Dear colleague,

The usual unity-gain levels and noise margins of a direct-coupled GaN inverter assume that the terminal voltages reach the channel without loss. Here I restore the contact and access resistance and derive what it does to one stage of your fluorine-treated ring oscillator at a supply of $V_{DD}$ = 3 V.

**Where the assumption enters**

Take static levels in a chain of identical stages whose gates draw no current. The enhancement driver has threshold $V_E>0$. The depletion load has threshold $V_D=-D<0$, and its gate is tied to the output. A channel with gate overdrive $g$ (gate-source voltage minus threshold) and drain-source voltage $y$ carries the current $I=kj/2$, where $k$ is its gain factor. For $g\le0$, $j=0$; otherwise

$$j=y(2g-y)\quad(y<g,\ \text{linear}),\qquad j=g^2\quad(y\ge g,\ \text{saturated}).$$

With $b=k_{\rm driver}/k_{\rm load}$, current balance reads $b\,j_{\rm driver}=j_{\rm load}$. Write $x=V_{\rm in}-V_E$, $v=V_{\rm out}$ and $w=V_{DD}-v$. The assumption enters when we identify $(g,y)$ with $(x,v)$ for the driver and with $(D,w)$ for the load.

The levels $V_{IL}$ and $V_{IH}$ are the inputs at which $dv/dx=-1$. At $V_{IL}$ take the driver saturated and the load linear: $bx^2=w(2D-w)$, and the slope condition gives $bx=D-w$. At $V_{IH}$ take the driver linear and the load saturated: $bv(2x-v)=D^2$, and the slope condition gives $x=2v$. This second balance at $x=u=V_{OH}-V_E$ fixes the low output. Hence

$$V_{IL}=V_E+\frac{D}{\sqrt{b(b+1)}},\qquad V_{IH}=V_E+\frac{2D}{\sqrt{3b}},\qquad V_{OL}=u-\sqrt{u^2-\frac{D^2}{b}}.$$

Provided $V_{OL}<V_E$, a low input turns the driver off and $V_{OH}=V_{DD}$. The margins are $N_L=V_{IL}-V_{OL}$ and $N_H=V_{OH}-V_{IH}$.

**Dropping it**

Put a resistance $r$ in series with each source and each drain, with the load's gate tied to the output outside its source resistor. Let both transistors have the same $k/W$ and the same $rW$, where $W$ is the gate width. They then share one parameter, $\theta=kr$, and each resistor drops $\theta j/2$.

If $g$ and $y$ now denote terminal values, the channel sees $g-\theta j/2$ and $y-\theta j$. The square law becomes

$$j=\frac{y(2g-y)}{1+\theta(2g-y)}\quad(\text{linear}),\qquad g=\sqrt j+\frac{\theta j}{2}\quad(\text{saturated}),$$

with saturation for $y\ge g+\theta j/2$. I keep the operating regions chosen above. The high output does not move, because no current flows in that state. The saturated load carries $j=s^2$, where

$$s=\frac{2D}{1+\sqrt{1+2\theta D}}=D-\frac{\theta D^2}{2}+O(\theta^2).$$

Below, $\delta$ marks a shift to first order in $\theta$.

*Upper input level.* With $p=2x-v$, the driver carries $j=vp/(1+\theta p)$. A slope of $-1$ means $\partial j/\partial x=\partial j/\partial v$, which gives $3v=p(1+\theta p)$ and therefore $j=p^2/3$. Current balance sets $p=s\sqrt{3/b}$, and $x=(p+v)/2$ yields

$$V_{IH}=V_E+\frac{2s}{\sqrt{3b}}+\frac{\theta s^2}{2b},\qquad \delta V_{IH}=\theta D^2\left(\frac1{2b}-\frac1{\sqrt{3b}}\right).$$

The positive term comes from the driver's resistors and the negative term from the reduced load current. The negative term wins for $b>3/4$.

*Low output.* With $c=s^2/b$, the balance is $(v-\theta c)(2u-v)=c$. Its smaller root and the shift of that root are

$$V_{OL}=u+\frac{\theta c}{2}-\sqrt{\left(u-\frac{\theta c}{2}\right)^2-c},\qquad \delta V_{OL}=\frac{\theta D^2}{2b}\left(1+\frac{u-D}{\sqrt{u^2-D^2/b}}\right).$$

*Lower input level.* With $q=2D-w$, the balance and the slope condition read, to first order,

$$b(x^2-\theta x^3)=wq-\theta wq^2,\qquad b(2x-3\theta x^2)=q-w-\theta(q^2-2wq).$$

Linearise about $x_0=D/\sqrt{b(b+1)}$, $w_0=D-bx_0$ and $q_0=D+bx_0$, for which $w_0q_0=bx_0^2$:

$$\delta x-\delta w=\frac{\theta}{2}x_0(x_0-q_0),\qquad b\,\delta x+\delta w=\frac{\theta}{2}(5bx_0^2-q_0^2).$$

Adding these and using $D^2=b(b+1)x_0^2$ gives

$$\delta V_{IL}=-\theta\,\frac{(2b+1)Dx_0+(2b^2-3b-1)x_0^2}{2(b+1)}.$$

For $b\ge2$ both terms of the numerator are positive, so $V_{IL}$ falls.

**How large it is**

I model the fluorine treatment as a shift of the driver's threshold and nothing else. The assumed parameters are $V_E$ = 0.8 V, $D$ = 2 V, $b$ = 10, $k/W$ = 0.1 A/(V² mm) and $rW$ = 0.5 Ω mm, so that $\theta$ = 0.050 V⁻¹. The numbers that follow belong to this model and are not measured properties of your wafer.

The last column keeps all orders in $\theta$. It uses the closed forms for $V_{IH}$ and $V_{OL}$. For $V_{IL}$ it uses the numerical root of $dx/dw=1$, where $x=\sqrt{j_{\rm load}/b}+\theta j_{\rm load}/(2b)$ and $j_{\rm load}=wq/(1+\theta q)$. The chosen operating regions and the condition $V_{OL}<V_E$ hold with and without the resistors.

| Quantity | Value at $r=0$ (V) | First-order shift (mV) | Shift to all orders (mV) |
|---|---|---|---|
| $V_{IL}$ | 0.991 | -32.2 | -27.7 |
| $V_{IH}$ | 1.530 | -26.5 | -24.2 |
| $V_{OL}$ | 0.093 | 10.9 | 10.2 |
| $N_L$ | 0.898 | -43.1 | -37.8 |
| $N_H$ | 1.470 | 26.5 | 24.2 |

First order gives each shift its correct sign and overstates its magnitude by less than a fifth. To all orders, the high margin gains 1.6 %. The low margin, already the smaller of the two, is squeezed from both ends, since $V_{IL}$ falls while $V_{OL}$ rises, and it loses 4.2 %.

The plot below follows the shifts of both margins as the gain ratio $b$ varies, with $\theta$ = 0.050 V⁻¹, $V_E$ = 0.8 V, $D$ = 2 V and $V_{DD}$ = 3 V held fixed. Over the whole range the resistors widen the high margin and narrow the low one, and first order slightly overstates both shifts. The gain in $N_H$ depends only weakly on $b$, whereas the loss in $N_L$ grows steeply as $b$ is reduced.

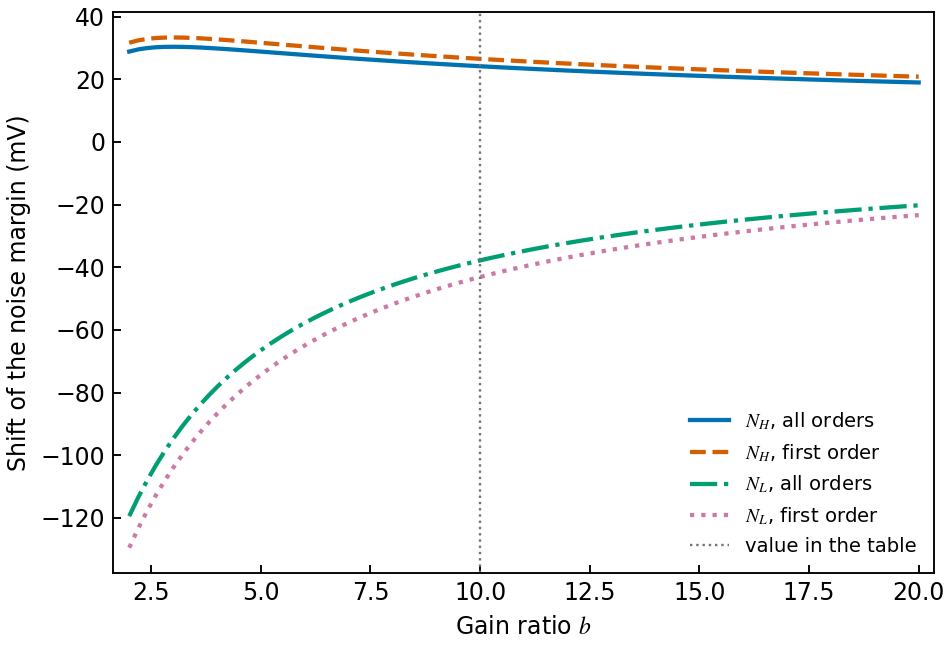

